# Staged rinse dilution and its exponential limit

A photomask plate leaves development covered by a thin film of potassium borate solution. Clean water is added, mixed with the film and drained, and the cycle is repeated. The task is to find how much potassium remains when a fixed total volume of water is divided among $n$ cycles. At each stop marked **Predict**, write down an answer before reading on.

## 1. Premises and conventions

The derivation uses these premises.

1. **Retained volume.** Each drain leaves the same liquid volume $v>0$ on the plate. Before the first rinse step the plate also carries volume $v$, filled with developer.
2. **Clean rinse.** The added water contains no potassium.
3. **Additive volumes.** Mixing volumes $v$ and $w$ gives volume $v+w$, and evaporation is left out.
4. **Full mixing.** Before each drain the concentration is uniform, so the drained and the retained liquid have the same concentration.
5. **Conserved solute.** Potassium leaves the plate through the drained liquid alone. None is adsorbed on the plate, released from it or precipitated.

The solute is counted as total dissolved potassium. Reactions among dissolved species conserve potassium atoms, so they do not change this count.

Let $m_k$ be the amount of potassium on the plate after drain $k$, and let $m_0=c_0v$ be the initial amount at concentration $c_0$. The total rinse volume is $V>0$. The remaining fraction and the rinse ratio are

$$f=\frac{m_n}{m_0},\qquad r=\frac{V}{v}.$$

The film of developer present at the start is not counted in $V$.

## 2. One rinse step

Suppose step $k$ adds a volume $w_k$ of clean water.

**Predict.** Which quantity is unchanged by the addition, and which is unchanged by the drain?

The addition leaves the amount $m_{k-1}$ unchanged, because the water brings no potassium. The volume grows to $v+w_k$, so the mixed concentration is

$$c_k=\frac{m_{k-1}}{v+w_k}.$$

The drain leaves this concentration unchanged, because the liquid is uniform. The retained volume is $v$, hence

$$m_k=v\,c_k=\frac{v}{v+w_k}\,m_{k-1}=\frac{m_{k-1}}{1+w_k/v}.$$

The balance can be checked by adding the drained amount $w_kc_k$:

$$m_k+w_kc_k=(v+w_k)\,c_k=m_{k-1}.$$

All potassium is accounted for.

## 3. Many rinse steps

**Predict.** Do the effects of successive steps add or multiply?

Each step multiplies the amount it receives by a factor, so the factors multiply. After $n$ steps with volumes $w_1,\dots,w_n$,

$$f=\prod_{k=1}^{n}\frac{1}{1+w_k/v},\qquad \sum_{k=1}^{n}w_k=V.$$

For equal steps, $w_k=V/n$ and every factor is the same. This gives the staged rinse formula:

$$\boxed{f_n=\left(1+\frac{V}{nv}\right)^{-n}=\left(1+\frac{r}{n}\right)^{-n}}$$

The fraction depends on $V$ and $v$ through their ratio. Halving the retained volume therefore changes $f_n$ in the same way as doubling the rinse volume.

**Predict.** Do these two changes also leave the same amount of potassium on the plate?

They do not. The amount is $m_n=c_0v f_n$. Halving $v$ also halves the initial amount $c_0v$, while doubling $V$ leaves it unchanged. At equal $c_0$, the halved film ends with half as much potassium as the film rinsed with doubled volume.

## 4. Why equal steps are best for a given number of steps

The formula assumes equal steps. To see what this choice achieves, keep $n$ and $V$ fixed and let the volumes $w_k\ge 0$ vary.

**Predict.** Would one large step followed by several small ones remove more potassium than equal steps?

The answer follows from one inequality. For $y>0$ define

$$g(y)=y-1-\ln y,\qquad g'(y)=1-\frac1y.$$

The function $g$ falls for $y<1$, rises for $y>1$, and vanishes at $y=1$. Therefore

$$\ln y\le y-1,\qquad\text{with equality at } y=1 \text{ and nowhere else.}$$

Now set $x_k=1+w_k/v$. The mean of these numbers is fixed by the total volume:

$$A=\frac1n\sum_{k=1}^{n}x_k=1+\frac{r}{n}.$$

Apply the inequality to $y=x_k/A$ and sum over all steps:

$$\sum_{k=1}^{n}\ln\frac{x_k}{A}\le\sum_{k=1}^{n}\left(\frac{x_k}{A}-1\right)=\frac{nA}{A}-n=0.$$

Exponentiation gives

$$\prod_{k=1}^{n}x_k\le A^n.$$

Since $f$ is the reciprocal of the product on the left,

$$f\ge\left(1+\frac{r}{n}\right)^{-n}=f_n.$$

Equality requires $x_k=A$ for every $k$, which means equal volumes. Any unequal division of the same $V$ into $n$ steps leaves more potassium. The order of the steps has no effect, because the factors commute.

## 5. Why more equal steps leave less solute

Next compare $n$ equal steps with $n+1$ equal steps at the same total volume.

**Predict.** Can the result of Section 4 settle this comparison without a new calculation? Consider a step that adds no water.

A step with $w=0$ has the factor $1/(1+0)=1$ and changes nothing. The $n$-step rinse can therefore be written as an $(n+1)$-step rinse with volumes

$$\underbrace{\frac Vn,\dots,\frac Vn}_{n\text{ entries}},\;0.$$

These $n+1$ volumes add to $V$ and are unequal, because $V>0$. By Section 4, the division into $n+1$ equal volumes leaves strictly less potassium:

$$f_{n+1}<f_n.$$

The argument holds for every $n\ge1$, so the remaining fraction decreases strictly with the number of steps.

## 6. The exponential limit

A decreasing sequence of positive numbers has a limit.

**Predict.** Does the remaining fraction tend to zero when a fixed volume $V$ is divided ever more finely?

Take the logarithm of the staged formula:

$$-\ln f_n=n\ln\left(1+\frac rn\right).$$

This quantity can be enclosed between two bounds. The upper bound comes from Section 4 with $y=1+u$ and $u>0$:

$$\ln(1+u)<u.$$

The lower bound comes from an integral. Since $\ln(1+u)=\int_0^u dt/(1+t)$ and

$$\frac{1}{1+t}-(1-t)=\frac{t^2}{1+t},$$

it follows that

$$\ln(1+u)-u+\frac{u^2}{2}=\int_0^u\frac{t^2}{1+t}\,dt>0.$$

Insert $u=r/n$ in both bounds and multiply by $n$:

$$r-\frac{r^2}{2n}<-\ln f_n<r.$$

Both outer expressions tend to $r$ as $n\to\infty$ at fixed $r$. The middle expression is squeezed to the same value, and continuity of the exponential gives

$$\boxed{\lim_{n\to\infty}f_n=e^{-r}=e^{-V/v}}$$

The limit is positive. The right-hand bound also shows that $f_n>e^{-r}$ for every finite $n$. Together with Section 4, this gives a floor for any finite division of the volume, equal or unequal:

$$f\ge f_n>e^{-V/v}.$$

Under the stated premises, a target fraction at or below $e^{-V/v}$ cannot be reached with total volume $V$ in finitely many steps.

## 7. The limit as a continuous rinse

The exponential can also be obtained from a differential equation. Let $W$ be the volume added so far, and let $m(W)$ be the potassium then on the plate.

**Predict.** What does the one-step result say about $dm/dW$ when each addition becomes very small?

A step of volume $w$ changes the amount by

$$\Delta m=\frac{v}{v+w}\,m-m=-\frac{w}{v+w}\,m.$$

Divide by $w$ and let $w\to0$:

$$\frac{dm}{dW}=-\frac{m}{v}.$$

This equation describes a film of constant volume $v$ that is fed with clean water, stays uniform, and drains at the rate at which it is fed. Separate the variables and integrate from $W=0$ to $W=V$:

$$\int_{m_0}^{m(V)}\frac{dm}{m}=-\int_0^V\frac{dW}{v}
\quad\Longrightarrow\quad
\frac{m(V)}{m_0}=e^{-V/v}.$$

The result equals the limit found in Section 6. The feed rate has dropped out, because the equation refers to added volume and not to time.

## 8. How fast the limit is approached

Define the excess factor of the staged rinse over its limit:

$$Q_n=\frac{f_n}{e^{-r}},\qquad \ln Q_n=r-n\ln\left(1+\frac rn\right).$$

**Predict.** If $n$ is doubled at large $n$, by what factor does $\ln Q_n$ shrink?

Section 6 already gives $0<\ln Q_n<r^2/(2n)$. A matching lower bound needs one more term. From

$$\frac{1}{1+t}-(1-t+t^2)=-\frac{t^3}{1+t},$$

integration from $0$ to $u>0$ gives

$$\ln(1+u)<u-\frac{u^2}{2}+\frac{u^3}{3}.$$

With $u=r/n$, the excess is enclosed on both sides:

$$\frac{r^2}{2n}-\frac{r^3}{3n^2}<\ln Q_n<\frac{r^2}{2n}.$$

Multiply by $n$ and let $n\to\infty$ at fixed $r$:

$$n\ln Q_n\to\frac{r^2}{2}.$$

The logarithmic excess therefore falls as $1/n$ at leading order, and doubling a large $n$ halves it in this limit.

The upper bound also gives a sufficient number of steps. To keep $f_n$ below $q\,e^{-r}$ for a chosen $q>1$, it suffices that

$$n\ge\frac{r^2}{2\ln q}.$$

The sufficient number grows with the square of the rinse ratio. A larger total volume lowers the floor, but this bound then asks for more steps to stay within the same factor of it.

## 9. Water needed for a target fraction

Now prescribe a target $\varphi$ with $0<\varphi<1$ and ask for the total volume $V_n$ that reaches it in $n$ equal steps.

**Predict.** Which operation isolates $V$ in the staged formula?

Set $f_n=\varphi$ and raise both sides to the power $-1/n$:

$$1+\frac{V_n}{nv}=\varphi^{-1/n}
\quad\Longrightarrow\quad
V_n=nv\left(\varphi^{-1/n}-1\right).$$

For one step this becomes $V_1=v(1/\varphi-1)$. For many steps write $\varphi^{-1/n}=e^{\ell/n}$ with $\ell=\ln(1/\varphi)$. The derivative of $e^{\ell s}$ at $s=0$ is $\ell$, so with $s=1/n$

$$\lim_{n\to\infty}V_n=v\lim_{s\to0}\frac{e^{\ell s}-1}{s}=v\ln\frac1\varphi.$$

The required volume decreases with $n$. Indeed, the volume $V_n$ used in $n+1$ equal steps leaves a fraction below $\varphi$, by Section 5. At a fixed number of steps the remaining fraction decreases with volume, so a smaller volume suffices to reach $\varphi$, and $V_{n+1}<V_n$.

## 10. Numerical illustration: potassium on a photomask plate

Consider a model square plate of side 152 mm. After each drain, one face carries a uniform liquid film of assumed thickness 0.1 mm, and liquid on the edges and the back is left out. The model potassium borate developer has an assumed potassium concentration of 200 mol/m³. The total rinse volume is 20 cm³.

The retained volume is the plate area times the film thickness, $v=$ 2.31 cm³. The rinse ratio is $r=V/v=$ 8.66. Before rinsing, the film contains 1.20 × 10¹⁸ potassium ions per cm² of plate, which is the concentration times the film thickness times the Avogadro constant.

**Predict.** Will four steps leave more or less than one quarter of the potassium left by a single step?

For four steps the dilution factor per step is $1+r/4=$ 3.16. Its power $-4$ gives $f_4=$ 0.00998. A single step gives $f_1=$ 0.104, so four steps leave less than one quarter of the single-step amount. The same formula gives the other rows.

| Equal steps $n$ | Water per step (cm³) | Remaining fraction | Potassium ions per cm² |
|---|---|---|---|
| 1 | 20 | 0.104 | 1.25 × 10¹⁷ |
| 2 | 10 | 0.0352 | 4.24 × 10¹⁶ |
| 4 | 5 | 0.00998 | 1.20 × 10¹⁶ |
| 8 | 2.50 | 0.00283 | 3.41 × 10¹⁵ |
| $n\to\infty$ | tends to 0 | 1.74 × 10⁻⁴ | 2.10 × 10¹⁴ |

The fractions decrease down the table and stay above the limit in the last row.

The plot below shows the remaining fraction on a logarithmic scale against the total rinse volume, with the retained volume fixed at 2.31 cm³; the vertical line marks the 20 cm³ used in the table. At equal volume, more steps bring the curve closer to the exponential limit. For each number of steps shown, the gap to that limit widens as the volume grows.

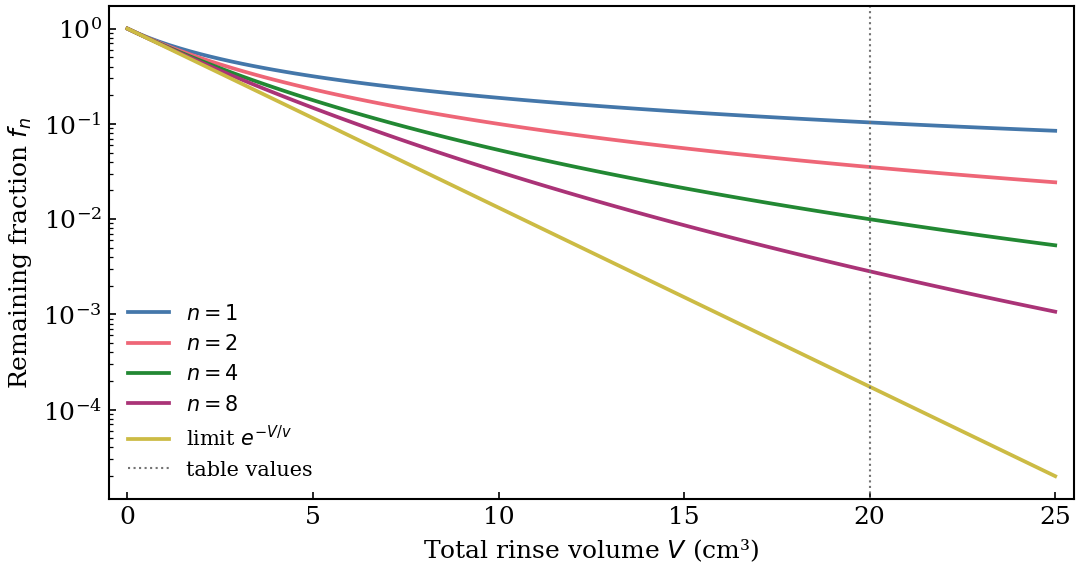

Now set a target fraction of 0.001. One step would need 2310 cm³ of water, and four equal steps would need 42.7 cm³ in total. The many-step limit is 16.0 cm³. The available 20 cm³ lies between the last two values, so it misses the target in four steps but can reach it in a sufficient number of steps. Solving $(1+r/n)^{-n}=\varphi$ for $n$ and rounding up gives 16 equal steps as the smallest number that meets the target in this model.